# Island density if the surfactant also slows diffusion

Hi Nadia,

Plan for roughly five times as many islands per area. That should bring the capped fraction back to about 15% at coverage 0.8 if your surfactant raises the diffusion barrier by 0.05 eV while lowering the step barrier to 0.10 eV. "Capped" means that the next layer has already nucleated on top of the island.

The density isn't plotted, but you can get it from the two panels:

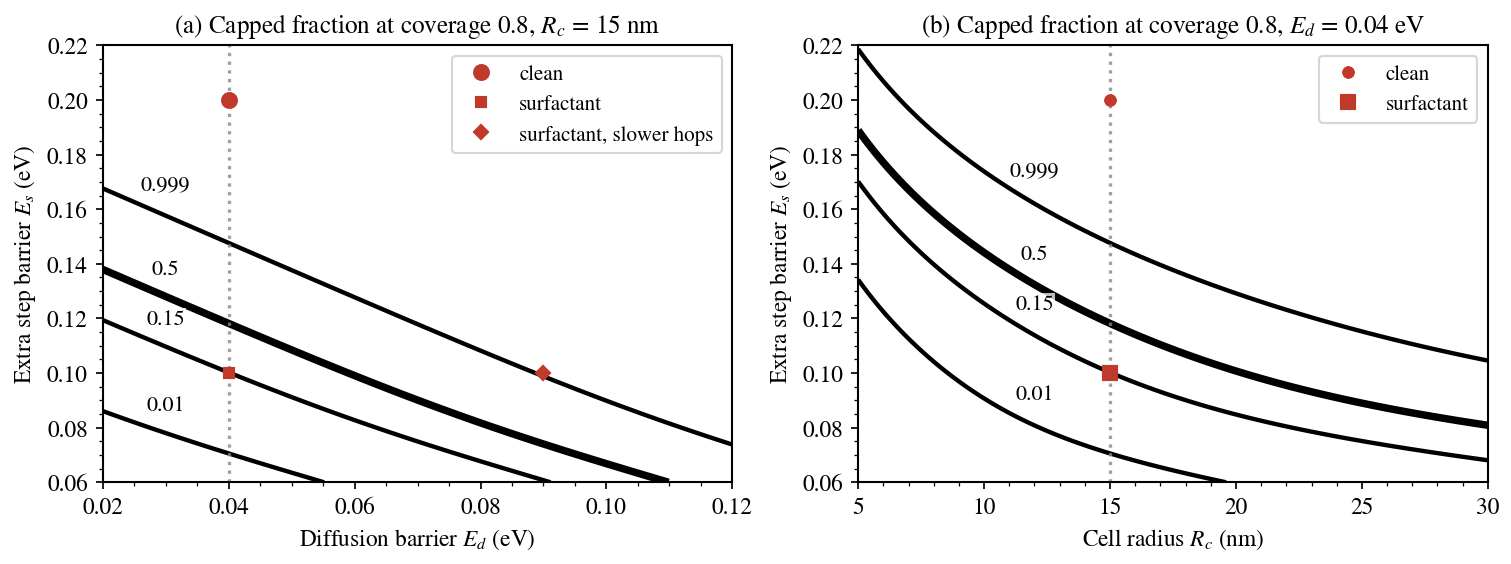

1. In (a), start at the diamond and follow the 0.999 contour up and left to the dotted line. The height there is the step barrier that would do the same damage with the original, fast hops.
2. Take that height to the dotted line in (b), then move horizontally left to the 0.15 curve. I read a cell radius $R_c$ of about 7 nm.
3. With one island per cell, the density is $1/(\pi R_c^2)$. It rises by $(15/7)^2\approx4.6$, to about $6.5\times10^{11}$ cm$^{-2}$.

The first step works because the contour falls almost one-for-one: behind a strongly reflecting edge, an atom's stay on the island depends on $E_d+E_s$. Carrying the result to smaller cells is slightly approximate, since the chance that two atoms meet before one leaves also changes.

There is a quick check. In the strong-barrier limit, the expected number of nuclei per island at fixed coverage scales as $R_c^5e^{(E_d+E_s)/kT}$. At 150 K, 0.05 eV is a factor of 48, so $R_c$ must shrink by $48^{1/5}\approx2.2$ and the density must grow by $48^{2/5}\approx4.7$.

I wouldn't rely on the slower hops to supply those islands. Even under the textbook scaling for free nucleation with stable pairs, density $\propto D^{-1/3}$ at fixed flux, the gain would be only $48^{1/3}\approx3.6$. The 15 nm starting cell is an assumed value for a surface seeded by defects or similar sites, where the density need not respond even that much. So budget for extra nucleation sites.

The curves come from a rate model of Cu(111) at 150 K and 0.01 layer/s, with rough barriers, equal cells, and pairs that neither break up nor move. Use the factor of five for sizing a low-temperature test; it doesn't carry over to room temperature, where pairs break up quickly.

Best,
Tomasz